# Time saved by write termination: a wrong attempt and its repair

## The model

A constant write current is turned on at $t=0$. Take as a premise that a bit is still unswitched at time $t\ge 0$ with probability

$$P(t)=1-\exp\left(-c\,e^{-2t/\tau}\right), \tag{1}$$

where $\tau>0$ is a time constant and $c\gg1$ is a pure number. A word holds $N$ bits, all of which have to switch. They switch independently, with the same $c$ and $\tau$, and a switched bit stays switched. Two ways of writing are compared.

- A **fixed pulse** lasts a time $t_{\rm f}$, chosen so that each bit fails with probability $\varepsilon\ll1$.
- **Ideal termination** cuts the current without delay at the random time $T$ at which the last bit switches.

The quantity sought is the mean saving $S=t_{\rm f}-\langle T\rangle$, where angle brackets denote the average over writes.

The example is a model of a single perpendicular CoFeB bit ($N=1$) with the assumed parameters $c$ = 150 and $\tau$ = 2 ns. The error target is $\varepsilon$ = 1 × 10⁻⁶. The numbers that follow belong to this model and are no measured properties of CoFeB.

## The wrong attempt

**This attempt is wrong.** One of its five lines is faulty, and its answer inherits the fault.

**Line 1.** Setting $P(t_{\rm f})=\varepsilon$ in (1) and using $-\ln(1-\varepsilon)\approx\varepsilon$ gives

$$t_{\rm f}=\frac{\tau}{2}\ln\frac{c}{-\ln(1-\varepsilon)}\approx\frac{\tau}{2}\ln\frac{c}{\varepsilon}. \tag{2}$$

> **Predict.** What is the probability that all $N$ bits have switched by time $t$?

**Line 2.** The probabilities of independent events multiply, so the probability of $T\le t$ is

$$F(t)=[1-P(t)]^N=\exp\left(-Nc\,e^{-2t/\tau}\right). \tag{3}$$

In the variable $x=2t/\tau-\ln(Nc)$ this is the Gumbel extreme-value distribution $G(x)=\exp(-e^{-x})$, with density

$$g(x)=G'(x)=\exp\left(-x-e^{-x}\right).$$

**Line 3.** The derivative $g'(x)=(e^{-x}-1)\,g(x)$ changes from positive to negative at $x=0$. The density therefore peaks at

$$t_{\rm p}=\frac{\tau}{2}\ln(Nc).$$

**Line 4.** "Writes are most likely to end near $t_{\rm p}$, so $\langle T\rangle=t_{\rm p}$."

**Line 5.** Subtracting this time from (2) gives

$$S_{\rm wrong}=\frac{\tau}{2}\left[\ln\frac1\varepsilon-\ln N\right]\qquad\text{(wrong)}.$$

In the example the fixed pulse lasts 18.83 ns. The attempt claims a mean write time of 5.01 ns and a mean saving of 13.82 ns, and both claims are wrong.

## The symptom

> **Predict.** If $t_{\rm p}$ were the mean, what would the average of $T-t_{\rm p}$ be? Can the density $g$ produce that value?

Deviations from a mean average to zero, so late finishes would have to balance early ones. A first warning comes from (3), which gives $F(t_{\rm p})=e^{-1}$: a share of 36.8% of the writes has ended by $t_{\rm p}$, while 63.2% run longer.

These shares do not settle the matter, because a few very early finishes could balance many slightly late ones. To include the sizes of the deviations, compare the density at equal distances on the two sides of the peak:

$$\frac{g(x)}{g(-x)}=\exp\left[2(\sinh x-x)\right]>1\qquad(x>0).$$

The inequality follows from $\sinh x>x$. A late finish of any given size is thus more likely than an early finish of the same size, and

$$\int_{-\infty}^{\infty}x\,g(x)\,dx=\int_0^\infty x\,[g(x)-g(-x)]\,dx>0.$$

The restriction to $t\ge0$ moves the weight $F(0)=e^{-Nc}$ from negative times to $T=0$, which raises the average further. Hence $\langle T-t_{\rm p}\rangle>0$.

This is the symptom: **the deviations from the supposed mean do not average to zero.** A controller that runs terminated writes back to back and budgets $t_{\rm p}$ for each falls behind by an expected time proportional to the number of writes.

## The faulty line

> **Predict.** Which line made a claim about an average without computing one? Would the median mend it?

The fault is in **line 4**. Line 3 finds the mode, the most probable time, from the slope of the density at one point. The mean is an integral over the whole density, and the asymmetry just found separates the two.

The median follows from $G(x)=1/2$, whose solution is $x=-\ln\ln2$ = 0.3665:

$$t_{\rm med}=\frac{\tau}{2}\left[\ln(Nc)-\ln\ln2\right].$$

It balances the numbers of early and late writes without weighting them by how early or late they are. Whether it equals the mean has to be decided by computing the mean.

## The mended derivation

Lines 1 to 3 stand. A non-negative time $T$ equals the integral over $t\ge0$ of a function that is 1 while the write is running and 0 afterwards. Averaging that function gives $1-F(t)$, so line 4 is replaced by

$$\langle T\rangle=\int_0^\infty\left[1-\exp\left(-a\,e^{-2t/\tau}\right)\right]dt,\qquad a=Nc.$$

> **Predict.** Which substitution removes the double exponential, and what are the new limits?

Put $u=a\,e^{-2t/\tau}$. Then $dt=-(\tau/2)\,du/u$, and $u$ runs from $a$ down to 0. Reversing the limits and integrating by parts gives

$$\frac{2\langle T\rangle}{\tau}=\int_0^a\frac{1-e^{-u}}{u}\,du=(1-e^{-a})\ln a-\int_0^a e^{-u}\ln u\,du. \tag{4}$$

The boundary term at $u=0$ vanishes because $u\ln u\to0$.

> **Predict.** For large $a$, the first term on the right reproduces the wrong attempt. Does the remaining integral tend to zero?

It tends to a nonzero constant. Euler's constant, $\gamma$ = 0.5772, has the integral representation

$$\gamma=-\int_0^\infty e^{-u}\ln u\,du.$$

A second integration by parts gives the piece beyond $a$:

$$\int_a^\infty e^{-u}\ln u\,du=e^{-a}\ln a+E_1(a),\qquad E_1(a)=\int_a^\infty\frac{e^{-u}}{u}\,du.$$

The last integral in (4) is therefore $-\gamma-e^{-a}\ln a-E_1(a)$. The terms in $e^{-a}\ln a$ cancel, leaving

$$\langle T\rangle=\frac{\tau}{2}\left[\ln(Nc)+\gamma+E_1(Nc)\right].$$

Since $1/u<1/a$ for $u>a$, the remainder obeys $0<E_1(a)<e^{-a}/a$. Dropping it changes the mean in the example by less than 4.8 × 10⁻⁶⁸ ns. The approximation in (2) lengthens $t_{\rm f}$ by $\tau\varepsilon/4$ to first order in $\varepsilon$, which here is 5.0 × 10⁻⁷ ns.

For independent, identical bits obeying (1), with $c\gg1$, $\varepsilon\ll1$ and no termination delay, the mended results are

$$\boxed{\langle T\rangle\approx\frac{\tau}{2}\left[\ln(Nc)+\gamma\right],\qquad S\approx\frac{\tau}{2}\left[\ln\frac1\varepsilon-\ln N-\gamma\right].} \tag{5}$$

The parameter $c$ cancels from $S$ because it shifts both write times by $(\tau/2)\ln c$. The positive average deviation found in the symptom now has a value, $\langle T-t_{\rm p}\rangle\approx\gamma\tau/2$. Because $0<-\ln\ln2<\gamma$, the median lies between the mode and the mean, so it does not mend line 4.

A long tail of late finishes keeps the density of $T$ above its mirror image about $t_{\rm p}$ at every time past the peak, as the figure shows for the single model bit with $c$ = 150 and $\tau$ = 2 ns. This excess moves the median to 5.38 ns and the mean to 5.59 ns, both later than the mode at 5.01 ns.

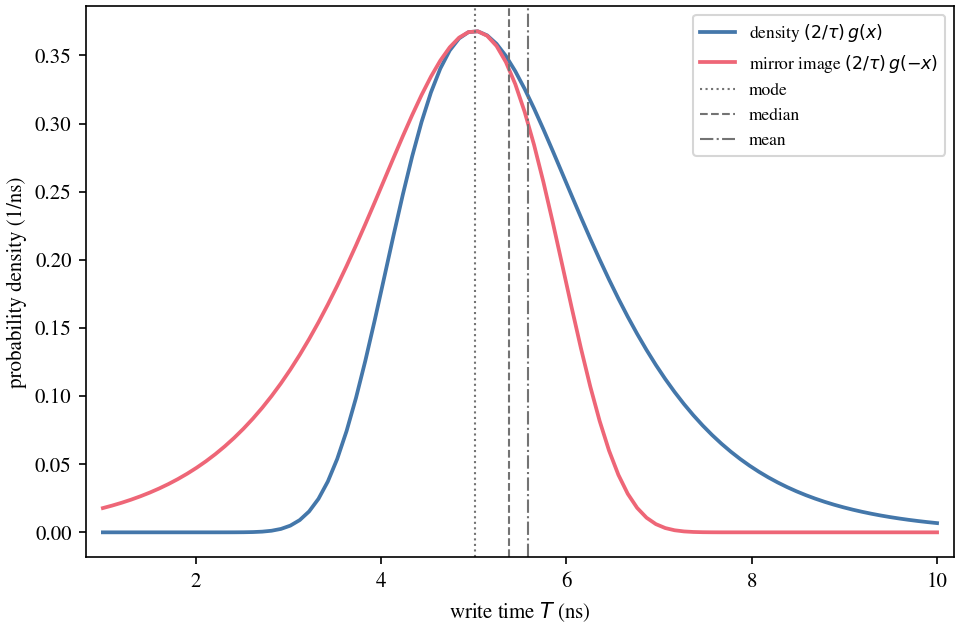

## The size of the error

> **Predict.** Does the slip make termination look better or worse than it is?

It makes termination look better, since the time missing from $\langle T\rangle$ is added to the saving. For the single model bit:

| Time used as the mean | Write time (ns) | Saving (ns) | Saving overstated by (ns) |
|---|---|---|---|
| Mode (wrong) | 5.01 | 13.82 | 0.58 |
| Median (wrong) | 5.38 | 13.45 | 0.21 |
| Mean, from (5) | 5.59 | 13.24 | 0 |

Using the mode loses the whole term $\gamma\tau/2$. Relative to the correct values, it understates the mean write time by 10.3% and overstates the saving by 4.36%. Using the median loses $(\gamma+\ln\ln2)\,\tau/2$, and the corresponding errors are 3.77% and 1.59%.

> **Predict.** Does the error of the wrong attempt average away in a word of 64 such bits, at the same $\varepsilon$ per bit?

It does not, because $\gamma\tau/2$ is independent of $N$. Equation (5) gives a mean write time of 9.75 ns and a saving of 9.08 ns for this word. The wrong attempt still adds 0.58 ns to the saving, so its relative error grows from 4.36% for the single bit to 6.36% for the word.